Hi Leilani,

You asked whether your ion-milling script can keep the one-line estimate $S_0\lambda/\cos\theta$, or whether it needs the full track integral. For your 0.5 nm escape depth and tilts up to 60°, keep the one-liner: it stays within your 10% tolerance of the integral. For the 2 nm variant, switch to the integral as soon as you tilt. The figure shows why, and also how to make that switch cheap.

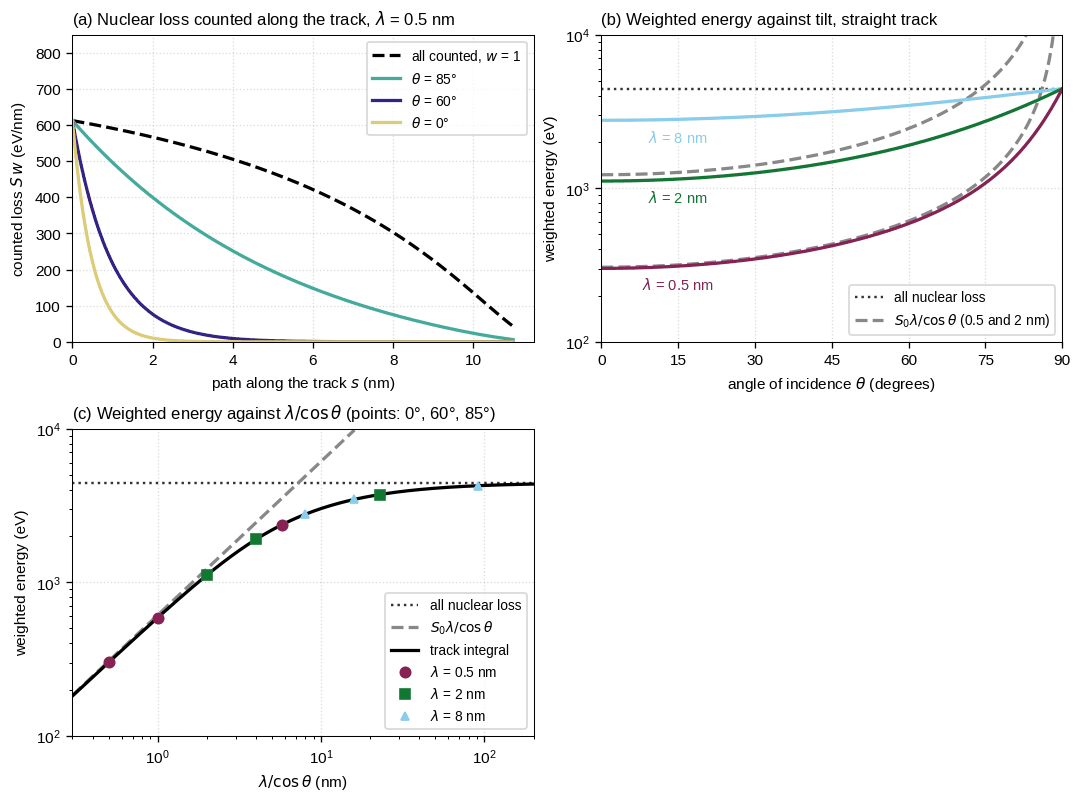

The calculation follows a 5 keV argon ion into titanium along a straight line, slowing it continuously. $S$ is the energy it passes to atoms per nanometre of track (the nuclear loss), and $S_0$ is the value at entry. Energy given up at depth $z$ counts with weight $w=\exp(-z/\lambda)$, because deep energy rarely ejects surface atoms. The escape depth $\lambda$ is a model setting, not something the calculation finds. The tilt $\theta$ is measured from the surface normal, so after a path $s$ the ion is at depth $s\cos\theta$.

The integral is the area under a solid curve in panel (a). Your one-liner computes the same area with $S$ frozen at its entry value, so its quality depends on how far the black dashed curve drops before the weight dies out. The weight falls to $1/e$ after a path $\lambda/\cos\theta$. At 60° that is 1 nm, where the dashed curve has barely moved. At 85° it is 5.7 nm, where the dashed curve is down from about 610 to about 430 eV/nm. The one-liner then gives $610\times5.7\approx3500$ eV, while the rightmost dark red circle in panel (c) sits near 2400 eV. That is an overestimate of almost a half.

**The two settings are really one**

Depth and tilt enter the weight only as $s\cos\theta/\lambda$, and on a straight track $S(s)$ doesn't care about the tilt. So the answer depends on $\lambda/\cos\theta$ alone, and the three separate solid curves in (b) collapse onto the single black curve in (c). Look at the order of the markers there: the 0.5 nm layer at 85° lands between the 2 nm layer at 60° and the 8 nm layer at normal incidence. A steep tilt makes a thin layer behave like a thick one.

For your script, this means no nested loop over depths and angles. Tabulate the integral once against $\lambda/\cos\theta$ and interpolate. You need a new table only if you change the ion, its energy, the target or the shape of the weight.

**Where the 10% limit comes from**

In (c), follow the grey dashed line up from the lower left until it visibly parts from the black curve. At the first green square, $\lambda/\cos\theta=2$ nm, the one-liner is about 10% too high. You can see the same gap at the left edge of (b), between the green curve and the grey one just above it. So the test in your code is

$$\frac{\lambda}{\cos\theta}\le 2\ \text{nm}.$$

For $\lambda=0.5$ nm this allows $\cos\theta\ge0.25$, or tilts up to about 75°. For $\lambda=2$ nm the allowance is used up before you tilt at all. At 60° the one-liner gives about 2400 eV against 1900 eV from the integral, nearly 30% too much.

There is also a hard stop. Read off the length at which the grey line in (c) meets the dotted line, and call it $L$. Beyond $L$, the one-liner credits the layer with more energy than the ion gives to atoms on its whole track. To check your reading, compute $\arccos(2\ \text{nm}/L)$: it should match the angle in (b) where the upper grey curve passes through the dotted line.

**What happens if you only use ratios to normal incidence**

Going from 0° to 60° doubles $\lambda/\cos\theta$, so it is the same sideways step in (c) for every layer. What you gain depends on how steep the black curve is where you take that step. From the first to the second dark red circle, the energy almost doubles. From the first to the second light blue triangle, it goes from roughly 2800 to 3500 eV, a factor of only 1.25. On the steep part, an error in $\lambda$ therefore cancels from the ratio. On the bend it doesn't, and you would have to know $\lambda$ itself.

**Why I'd stop at 60° when the test allows 75°**

The 10% compares two straight-track calculations, and real ions get deflected. In simulations with deflection switched on, for the 0.5 nm layer, the 60°-to-normal ratio rises from 1.96 to 2.19, so the one-liner's value of 2 lies between them. At 85° deflection cuts the ratio to about half or less, depending on how the surface is treated. For grazing tilts, then, replacing the one-liner with this integral won't rescue the prediction; you'd need a simulation that lets ions turn and leave the target.

Best,
Mateo